# Substrate doping from the minimum high-frequency capacitance

The high-frequency capacitance of a metal-insulator-semiconductor capacitor falls to a minimum $C_{\min}$ when the depletion layer reaches its greatest equilibrium width $W_{\max}$. That width depends on the doping $N$, so $C_{\min}$ determines $N$ through

$$\frac{1}{C_{\min}}=\frac{1}{C_{ox}}+\frac{W_{\max}}{\varepsilon_s},\qquad W_{\max}=\sqrt{\frac{4\varepsilon_s k_BT\ln(N/n_i)}{q^2N}} .$$

This guide derives both relations, solves them for $N$, and applies them to p-type silicon. At each **Predict** stop, write down your answer before reading on.

## Premises and conventions

All capacitances and charges are per unit area. The elementary charge $q$ is positive. The coordinate $x$ runs from the insulator interface at $x=0$ into the semiconductor. The potential $\psi(x)$ is zero in the neutral bulk, and $\psi_s=\psi(0)$ is the surface potential, positive when holes are repelled.

1. **Substrate.** The semiconductor is p-type and nondegenerate, with a uniform concentration $N$ of fully ionised acceptors and no donors. Its intrinsic concentration at the measurement temperature $T$ is $n_i$, and its permittivity is $\varepsilon_s$.
2. **Depletion approximation.** The charge density is $-qN$ for $0<x<W$ and zero for $x>W$.
3. **Inversion layer.** Inversion electrons form a sheet of zero thickness at $x=0$, with $n_s$ electrons per area. The sheet is empty until $\psi_s$ reaches the inversion value derived in Step 2. At higher dc bias, $\psi_s$ stays at that value.
4. **Insulator.** It has capacitance $C_{ox}$ and passes no current. Charges in it and at its interface do not change with bias, so they enter through a constant flat-band voltage $V_{FB}$.
5. **Time scales.** The dc bias changes slowly enough for $n_s$ to reach equilibrium. The small ac signal is too fast for $n_s$ to change, but slow enough for holes to follow.

The bias range considered starts at flat band and runs through depletion into inversion.

## Step 1: the Fermi potential

In the neutral bulk, the hole concentration $p_0$ balances the acceptors and the electrons. Mass action gives the electron concentration $n_i^2/p_0$, so

$$p_0-\frac{n_i^2}{p_0}=N,\qquad p_0=\frac N2+\sqrt{\frac{N^2}{4}+n_i^2}.$$

The positive root is taken because $p_0$ is a concentration. With $x_N=N/n_i$, the fractional excess of $p_0$ over $N$ is

$$\eta=\frac{p_0}{N}-1=\sqrt{\frac14+\frac1{x_N^2}}-\frac12 .$$

We replace $p_0$ by $N$ and admit a doping as a solution if its $\eta$ is below 1%. This rule will be used again when the equation for $N$ turns out to have two roots.

Let $\phi_F=(E_i-E_F)/q$ in the neutral bulk, where $E_i$ is the intrinsic level and $E_F$ the Fermi level. Boltzmann statistics give $p_0=n_i e^{q\phi_F/k_BT}$. Setting $p_0=N$ and taking the logarithm,

$$\phi_F=\frac{k_BT}{q}\ln\frac{N}{n_i}.$$

**Predict.** By how much must the bands bend for the electron concentration at the surface to equal the hole concentration in the bulk: $\phi_F$ or $2\phi_F$?

## Step 2: the surface potential at inversion

The bulk electron concentration is $n_i^2/N$. A positive potential lowers the electron energy, so at the surface

$$n(0)=\frac{n_i^2}{N}\,e^{q\psi_s/k_BT}.$$

A bending of $\phi_F$ multiplies the bulk value by $N/n_i$ and gives $n(0)=n_i$. The surface is then intrinsic. A second bending of the same size gives $n(0)=N$. The inversion criterion $n(0)=N$ therefore means

$$\psi_s=2\phi_F=\frac{2k_BT}{q}\ln\frac{N}{n_i}.$$

By premise 3, this is the value at which the dc surface potential is pinned.

## Step 3: the width of the depletion layer

For $0<x<W$, Poisson's equation with charge density $-qN$ reads

$$\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon_s}.$$

The neutral bulk has no field and zero potential, so $\psi'(W)=0$ and $\psi(W)=0$. One integration from $x$ to $W$ gives

$$\frac{d\psi}{dx}=-\frac{qN}{\varepsilon_s}(W-x).$$

A second integration gives

$$\psi(x)=\frac{qN}{2\varepsilon_s}(W-x)^2,\qquad \psi_s=\frac{qNW^2}{2\varepsilon_s}.$$

The electron sheet at $x=0$ changes the field across its plane. Having no thickness, it adds no potential drop, so the expression for $\psi_s$ holds with or without inversion electrons.

**Predict.** Insert the pinned surface potential. Which number stands in front of $\varepsilon_s k_BT$ under the square root?

Setting $\psi_s=2\phi_F$,

$$W_{\max}^2=\frac{2\varepsilon_s(2\phi_F)}{qN}=\frac{4\varepsilon_s k_BT}{q^2N}\ln\frac{N}{n_i}.$$

The number is 4. One factor of 2 comes from integrating the linear field, the other from the inversion criterion.

## Step 4: the capacitance seen by a fast signal

The charge on the gate, counted from flat band, balances the acceptors and the inversion electrons:

$$Q_G=qNW+qn_s .$$

The gate voltage is shared between the semiconductor and the insulator:

$$V_G=V_{FB}+\psi_s+\frac{Q_G}{C_{ox}} .$$

**Predict.** The dc surface potential is pinned in inversion. Does the surface potential also stay constant during the fast ac signal?

It does not. Pinning requires $n_s$ to adjust, and premise 5 holds $n_s$ fixed on the ac time scale. The added gate charge must then be balanced at the edge of the depletion layer, where holes move and change $W$ by $\delta W$:

$$\delta Q_G=qN\,\delta W .$$

Differentiating $\psi_s=qNW^2/(2\varepsilon_s)$ gives

$$\delta\psi_s=\frac{qNW}{\varepsilon_s}\,\delta W=\frac{W}{\varepsilon_s}\,\delta Q_G .$$

The change in gate voltage follows:

$$\delta V_G=\left(\frac{W}{\varepsilon_s}+\frac1{C_{ox}}\right)\delta Q_G .$$

With $C=\delta Q_G/\delta V_G$, the high-frequency capacitance obeys

$$\frac1C=\frac1{C_{ox}}+\frac{W}{\varepsilon_s}.$$

This is a series connection of the insulator with a layer of thickness $W$ and permittivity $\varepsilon_s$.

The contrast with a slow signal shows what freezing $n_s$ does. If $n_s$ followed the signal in inversion, $\psi_s$ would stay at $2\phi_F$. Then $\delta\psi_s=0$, $\delta V_G=\delta Q_G/C_{ox}$ and $C=C_{ox}$. The depletion layer would not appear in the inversion capacitance.

## Step 5: why this value is the minimum

Before inversion, $n_s=0$, and the gate voltage is

$$V_G-V_{FB}=\frac{qNW^2}{2\varepsilon_s}+\frac{qNW}{C_{ox}} .$$

Both terms grow with $W$, so $W$ rises with dc bias from zero at flat band to $W_{\max}$ at the onset of inversion. Beyond the onset, $\psi_s$ is pinned and $W$ stays at $W_{\max}$. Since $1/C$ increases with $W$, the capacitance falls from $C_{ox}$ to a plateau and remains there. The plateau is the minimum:

$$\boxed{\frac1{C_{\min}}=\frac1{C_{ox}}+\frac1{\varepsilon_s}\sqrt{\frac{4\varepsilon_s k_BT\ln(N/n_i)}{q^2N}}}$$

## Step 6: an equation for the doping

Suppose $C_{ox}$ and $C_{\min}$ have been measured, with $C_{\min}<C_{ox}$. The series relation gives the width without knowledge of $N$:

$$W_{\max}=\varepsilon_s\left(\frac1{C_{\min}}-\frac1{C_{ox}}\right).$$

Define a concentration that contains known quantities:

$$N_*=\frac{4\varepsilon_s k_BT}{q^2W_{\max}^2}=\frac{4k_BT}{q^2\varepsilon_s\left(1/C_{\min}-1/C_{ox}\right)^2}.$$

The squared width from Step 3 then becomes

$$\boxed{N=N_*\ln\frac{N}{n_i}}$$

**Predict.** The unknown stands on both sides. How many dopings satisfy this equation for a given $N_*$?

Write $x_N=N/n_i$ and $a=N_*/n_i$. The equation becomes

$$h(x_N)=\frac1a,\qquad h(x)=\frac{\ln x}{x},\qquad h'(x)=\frac{1-\ln x}{x^2}.$$

For $x>1$, the function $h$ rises from zero to its maximum $1/e$ at $x=e$, then falls towards zero. There are therefore two roots if $a>e$, one if $a=e$, and none if $a<e$.

The admission rule of Step 1 settles the choice. The lower root has $x_N<e$. Because $\eta$ decreases with $x_N$, the lower root has an $\eta$ above 12.1 %, which breaks the 1% rule. The upper root is the candidate, and its own $\eta$ must be checked after it has been found.

## Step 7: solving by iteration

Start with $N_0=N_*$ and repeat

$$N_{k+1}=N_*\ln\frac{N_k}{n_i}.$$

**Predict.** For $a>e$, do the iterates approach the upper root from below, from above, or alternately from both sides?

Let $x_-<e<x_+$ be the two roots, and let $F(x)=a\ln x$, so that the iteration is $x_{k+1}=F(x_k)$. The argument has three parts.

- **The start lies between the roots.** Since $\ln a>1$, we have $h(a)=\ln a/a>1/a$. The function $h$ exceeds $1/a$ between the two roots and nowhere else, so $x_-<a<x_+$.
- **Each step goes up.** Between the roots, $F(x)-x=x\,[a\,h(x)-1]>0$.
- **No step passes the upper root.** $F$ is increasing, so $x<x_+$ implies $F(x)<F(x_+)=x_+$.

The iterates form an increasing sequence bounded by $x_+$, so they converge. Because $F$ is continuous, the limit satisfies $F(x)=x$. It lies above the start $a>x_-$, so it is $x_+$. The approach is from below.

Near the root, each step multiplies the remaining error by $F'(x_+)=a/x_+$. The root equation turns this into $1/L$, where

$$L=\ln\frac{N}{n_i}$$

is evaluated at the upper root.

## Step 8: how errors reach the doping

**Predict.** If $n_i$ is taken too large, is the extracted doping too high or too low?

Take the logarithm of the boxed equation, $\ln N=\ln N_*+\ln L$, and differentiate at fixed $T$ and $\varepsilon_s$:

$$d\ln N=d\ln N_*+\frac{d\ln N-d\ln n_i}{L}.$$

Collecting the terms in $d\ln N$ gives

$$d\ln N=\frac{L\,d\ln N_*-d\ln n_i}{L-1}.$$

The upper root has $L>1$, so an overestimated $n_i$ lowers the extracted doping. At fixed capacitances,

$$\frac{\partial\ln N}{\partial\ln n_i}=-\frac1{L-1}.$$

For an error in $C_{\min}$ at fixed $C_{ox}$ and $n_i$, the definition of $N_*$ gives

$$d\ln N_*=\frac{2C_{ox}}{C_{ox}-C_{\min}}\,d\ln C_{\min}.$$

Therefore

$$S=\frac{\partial\ln N}{\partial\ln C_{\min}}=\frac{2L}{L-1}\,\frac{C_{ox}}{C_{ox}-C_{\min}}.$$

Both factors are positive, so a larger measured minimum means a higher doping. Since $L/(L-1)>1$ and $C_{ox}/(C_{ox}-C_{\min})>1$, we also have $S>2$: a small relative error in $C_{\min}$ is more than doubled in $N$.

## Numerical illustration: p-type silicon at 400 K

A p-type silicon capacitor has the nominal doping 10¹⁶ cm⁻³ and is measured at 400 K. The made-up readings are $C_{ox}=$ 170 nF/cm² and $C_{\min}=$ 33 nF/cm².

The static dielectric constant is 11.7 (compiled value, Ioffe Institute, at 300 K). The model carries this value over to the measurement temperature. It also uses an assumed intrinsic concentration $n_i=$ 5 × 10¹² cm⁻³ at 400 K. The results below are therefore those of this model.

**What the nominal doping predicts.** The Fermi potential is 0.262 V, so the surface potential is pinned at 0.524 V. The maximum width is 260 nm, and the series relation gives $C_{\min}=$ 32.2 nF/cm².

**Predict.** The reading is larger than this value. Is the extracted doping above or below the nominal one?

**What the readings give.** Since $S>0$, the doping should come out above nominal. The readings correspond to a width of 253 nm and to $N_*=$ 1.39 × 10¹⁵ cm⁻³. The ratio $a=N_*/n_i$ is 279, which exceeds $e$, so an upper root exists. The iteration runs as follows.

| $k$ | $N_k$ in cm⁻³ |
|---|---|
| 0 | 1.393 × 10¹⁵ |
| 1 | 7.842 × 10¹⁵ |
| 2 | 1.025 × 10¹⁶ |
| 3 | 1.062 × 10¹⁶ |
| 4 | 1.067 × 10¹⁶ |
| 5 | 1.068 × 10¹⁶ |

A direct numerical solution for the upper root gives 1.068 × 10¹⁶ cm⁻³. The last iterate lies below it by 0.0092 %.

**Checking the root.** Here $L=$ 7.67, and the fractional excess of the bulk hole concentration over $N$ is $\eta=$ 2.2 × 10⁻⁷. This meets the 1% rule, so the root is admitted.

Which doping belongs to a measured minimum capacitance? The curve gives the model's $C_{\min}$ as a function of $N$, with $T=$ 400 K, $C_{ox}=$ 170 nF/cm² and $n_i=$ 5 × 10¹² cm⁻³ held fixed. It rises throughout the plotted range and meets the reading of 33 nF/cm² at the extracted doping, 1.07 × 10¹⁶ cm⁻³.

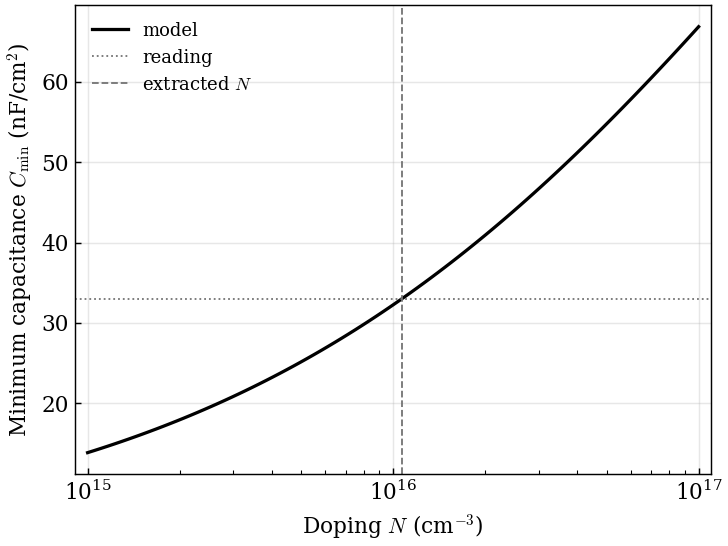

**Reading the sensitivities.** At this root $S=$ 2.85: an error of 1% in $C_{\min}$ shifts the doping by about 2.9 %, to first order. If $n_i$ were twice the assumed value, the same readings would give 9.56 × 10¹⁵ cm⁻³, lower by 10.5 %.

The extracted doping of the model capacitor is **$N=$ 1.07 × 10¹⁶ cm⁻³**, which is 6.8 % above the nominal value.